# Solution key: Boltzmann statistics at a fin sidewall

## Question

Electrons in a model n-type semiconductor fin occupy the half space $z>0$ beside a sidewall that acts as a hard wall at $z=0$. The potential energy is flat and set to zero for $z>0$. Far from the wall the density is $n_0$. For Boltzmann statistics, the density-gradient equation and the quantum-mechanical gas have the same leading density at the wall when $r=1$.

Drop the assumption of Boltzmann statistics and keep every other premise.

- (a) Derive the Boltzmann result and mark where the assumption enters. (5 points)
- (b) Find the wall density of the density-gradient equation with Fermi–Dirac statistics. (4 points)
- (c) Find the wall density of the quantum-mechanical Fermi gas. (4 points)
- (d) Derive the first correction in the density, at the wall and across the profile. (5 points)
- (e) Evaluate it at 77 K for $n_0$ = 10¹⁸ cm$^{-3}$. (4 points)

**Data and conventions.** The electrons are non-interacting, with an assumed isotropic effective mass $m$ = 0.3 $m_e$ and an assumed degeneracy $g$ = 12, counting spin and equivalent valleys. The flat potential is imposed, and the opposite sidewall is left out. Energies are measured from the band edge, $\mu_0$ is the chemical potential, and $\zeta=e^{\mu_0/kT}$ is the fugacity. Two lengths are used:

$$\ell=\frac{\hbar}{\sqrt{2mkT}},\qquad \lambda=\sqrt{\frac{2\pi\hbar^2}{mkT}}=2\sqrt{\pi}\,\ell .$$

The wall coefficient $K$ is defined by $n(z)\simeq Kz^2$ for $z\to0$.

## (a) The Boltzmann result

**Density-gradient equation.** With $S=\sqrt n$ and the dimensionless parameter $r$, the equilibrium equation is

$$\mu(n)-\frac{\hbar^2}{2rm}\,\frac{S''}{S}=\mu_0 ,$$

where $\mu(n)$ is the chemical potential of a homogeneous gas of density $n$. The boundary conditions are $S(0)=0$, and $S\to\sqrt{n_0}$ with $S'\to0$ far from the wall.

*First entry of the assumption:* Boltzmann statistics give $\mu(n)-\mu_0=kT\ln(n/n_0)$. With $s=S/\sqrt{n_0}$ the equation becomes

$$s''=\frac{2r}{\ell^2}\,s\ln s .$$

Multiplying by $2s'$ and integrating from the flat region, where $s=1$ and $s'=0$, gives

$$s'^2=\frac{r}{\ell^2}\left(2s^2\ln s-s^2+1\right).$$

At the wall $s=0$, so $s'(0)^2=r/\ell^2$ and

$$K_{\rm DG}=\frac{r\,n_0}{\ell^2}=\frac{2rmkT\,n_0}{\hbar^2}.$$

**Quantum-mechanical gas.** The hard wall selects the standing waves $\sin k_zz$ with $k_z>0$. Normalising them in a long box and letting its length grow gives

$$n(z)=g\int\!\frac{d^2k_\parallel}{(2\pi)^2}\int_0^\infty\!dk_z\,\frac{2}{\pi}\sin^2(k_zz)\,f(E),\qquad E=\frac{\hbar^2(k_\parallel^2+k_z^2)}{2m}.$$

*Second entry of the assumption:* the occupation is taken as $f=\zeta e^{-E/kT}$. The in-plane integral of the exponential is $1/\lambda^2$. For the normal direction,

$$\frac{2}{\pi}\int_0^\infty \sin^2(k_zz)\,e^{-ak_z^2}\,dk_z=\frac{1-e^{-z^2/a}}{2\sqrt{\pi a}},$$

and $a=\ell^2$ yields

$$n(z)=n_0\left(1-e^{-z^2/\ell^2}\right),\qquad n_0=\frac{g\zeta}{\lambda^3}.$$

Hence $K=n_0/\ell^2$, which equals $K_{\rm DG}$ for $r=1$ and for no other $r$.

## (b) Density-gradient equation with Fermi–Dirac statistics

Now $\mu(n)$ is the chemical potential of the homogeneous Fermi gas, and $P(n)$ is its pressure. At fixed temperature the Gibbs–Duhem relation reads $dP=n\,d\mu$. Define

$$G(n)=n\,[\mu(n)-\mu_0]-P(n),\qquad\text{so that}\qquad \frac{dG}{dn}=\mu(n)-\mu_0 .$$

Multiplying the density-gradient equation by $2SS'=n'$ gives

$$\frac{d}{dz}\left[\frac{\hbar^2}{2rm}S'^2\right]=n'\,[\mu(n)-\mu_0]=\frac{dG}{dz}.$$

The difference $\hbar^2S'^2/(2rm)-G$ is therefore constant. In the flat region $S'=0$ and $G=-P_0$, with $P_0=P(n_0)$, so the constant is $P_0$. At the wall $n=0$. There $G=0$, because $P\to0$ and $n\ln n\to0$ in the dilute limit. Therefore

$$K_{\rm DG}=S'(0)^2=\frac{2rm\,P_0}{\hbar^2}.$$

The Boltzmann gas has $P_0=n_0kT$, which returns the result of part (a).

## (c) Quantum-mechanical Fermi gas

The occupation is now $f=[e^{(E-\mu_0)/kT}+1]^{-1}$. For $z\to0$, $\sin^2(k_zz)\to k_z^2z^2$. Extending the $k_z$ integral to negative values by symmetry gives

$$K=2g\int\!\frac{d^3k}{(2\pi)^3}\,k_z^2\,f(E).$$

The pressure of the homogeneous gas is the momentum flux along $z$:

$$P_0=g\int\!\frac{d^3k}{(2\pi)^3}\,\frac{\hbar^2k_z^2}{m}\,f(E).$$

Comparison of the two integrals gives

$$K=\frac{2mP_0}{\hbar^2}.$$

**Consequence.** The ratio is $K_{\rm DG}/K=r$ at any fugacity, provided that the density-gradient equation uses the Fermi–Dirac $\mu(n)$. The condition $r=1$ survives. The change of statistics alters the common coefficient by the factor $P_0/(n_0kT)$.

## (d) First correction

For $\zeta<1$ the occupation expands as

$$f=\sum_{j\ge1}(-1)^{j+1}\zeta^j e^{-jE/kT}.$$

Each term is a Boltzmann integral with $T$ replaced by $T/j$. This replaces $\lambda^3$ by $j^{3/2}\lambda^3$ and $\ell^2$ by $j\ell^2$:

$$n(z)=\frac{g}{\lambda^3}\sum_{j\ge1}\frac{(-1)^{j+1}\zeta^j}{j^{3/2}}\left(1-e^{-z^2/(j\ell^2)}\right).$$

Let $y=n_0\lambda^3/g$ be the degeneracy parameter. Far from the wall, to second order,

$$y=\zeta-\frac{\zeta^2}{2^{3/2}},\qquad\text{hence}\qquad \zeta=y+\frac{y^2}{2^{3/2}} .$$

**At the wall.** The coefficient of $z^2$ in the series is

$$K=\frac{g}{\lambda^3\ell^2}\left(\zeta-\frac{\zeta^2}{2^{5/2}}+\dots\right).$$

Inserting $\zeta(y)$, the second-order terms combine to $y^2(2^{-3/2}-2^{-5/2})=y^2/2^{5/2}$, so

$$\boxed{K=\frac{2mkT\,n_0}{\hbar^2}\left(1+\frac{n_0\lambda^3}{2^{5/2}g}+\dots\right)}$$

The correction is positive: at fixed $n_0$, exclusion raises the mean of $k_z^2$, and $K$ is proportional to that mean.

**Across the profile.** The same substitution at finite $z$ gives

$$\frac{n(z)}{n_0}=1-e^{-z^2/\ell^2}+\frac{y}{2^{3/2}}\left(e^{-z^2/(2\ell^2)}-e^{-z^2/\ell^2}\right)+\dots$$

With $x=e^{-z^2/(2\ell^2)}$, the last bracket is $x-x^2$. Its maximum is $1/4$ at $x=1/2$. The largest absolute correction is therefore $n_0\,y/2^{7/2}$, at $z=\ell\sqrt{2\ln2}$. Relative to the Boltzmann profile $1-x^2$, the correction is

$$\frac{y}{2^{3/2}}\,\frac{x}{1+x},$$

which decreases with distance from its wall value $y/2^{5/2}$.

**Mixed statistics.** If the density-gradient equation keeps $\mu(n)-\mu_0=kT\ln(n/n_0)$ while the reference is the Fermi gas, the two wall coefficients agree for

$$r_*=\frac{P_0}{n_0kT}=1+\frac{y}{2^{5/2}}+\dots$$

## (e) Size at the sidewall

The values below belong to the model with the assumed $m$ and $g$.

| Quantity | Value |
|---|---|
| Length $\ell$ | 4.37 nm |
| Thermal wavelength $\lambda$ | 15.5 nm |
| Degeneracy parameter $y$ | 0.311 |
| Fugacity $\zeta$, from the full relation between $n_0$ and $\mu_0$ | 0.347 |
| Boltzmann coefficient $n_0/\ell^2$ | 5.22 × 10¹⁶ cm$^{-3}$ nm$^{-2}$ |
| Coefficient with first correction | 5.51 × 10¹⁶ cm$^{-3}$ nm$^{-2}$ |
| Factor $1+y/2^{5/2}$ | 1.0549 |
| Factor $P_0/(n_0kT)$ without expansion | 1.0546 |

The fugacity is below one, as the expansion requires. The first correction raises the wall coefficient by 5.49 %. The largest absolute change of the profile is 2.75 % of $n_0$, at 5.15 nm from the wall.

Relative to the Boltzmann profile, the correction is largest at the wall and falls steadily with distance; as a fraction of $n_0$, it vanishes at the wall and peaks at the marked distance. Both curves show the first correction at 77 K for $n_0$ = 10¹⁸ cm$^{-3}$, with the assumed $m$ = 0.3 $m_e$ and $g$ = 12.

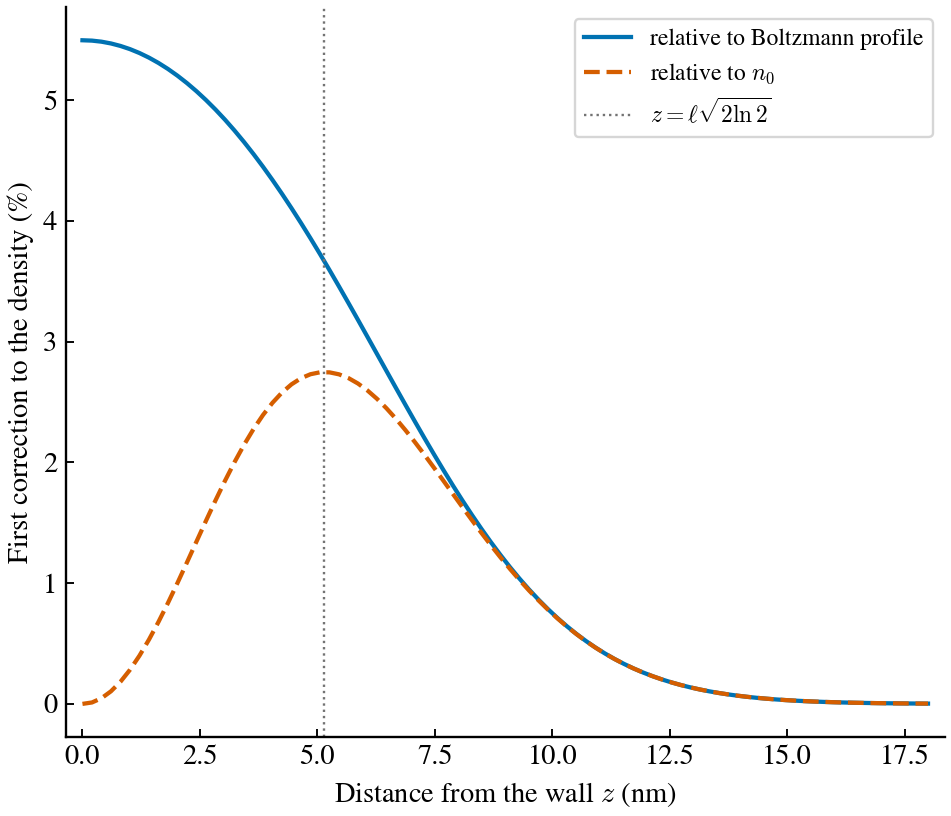

With Fermi–Dirac statistics on both sides, the matching value remains $r=1$. With Boltzmann statistics left in the density-gradient equation, it moves to $r_*$ = 1.05 at first order.

Since $\lambda^3\propto T^{-3/2}$, the correction grows on cooling at fixed $n_0$, $m$ and $g$. At 300 K the same formula gives 0.715 %. At 77 K the first correction equals 1 % when

$$n_0=\frac{2^{5/2}g}{\lambda^3}\times\text{(chosen fraction)},$$

which is 1.82 × 10¹⁷ cm$^{-3}$.

**Final answer.** Boltzmann statistics fix the size of the wall coefficient through $P_0=n_0kT$. Without them, $n\simeq2mP_0z^2/\hbar^2$ for the Fermi gas and $n\simeq2rmP_0z^2/\hbar^2$ for the density-gradient equation with the same statistics. The first correction multiplies both by $1+n_0\lambda^3/(2^{5/2}g)$ and leaves the condition $r=1$ unchanged.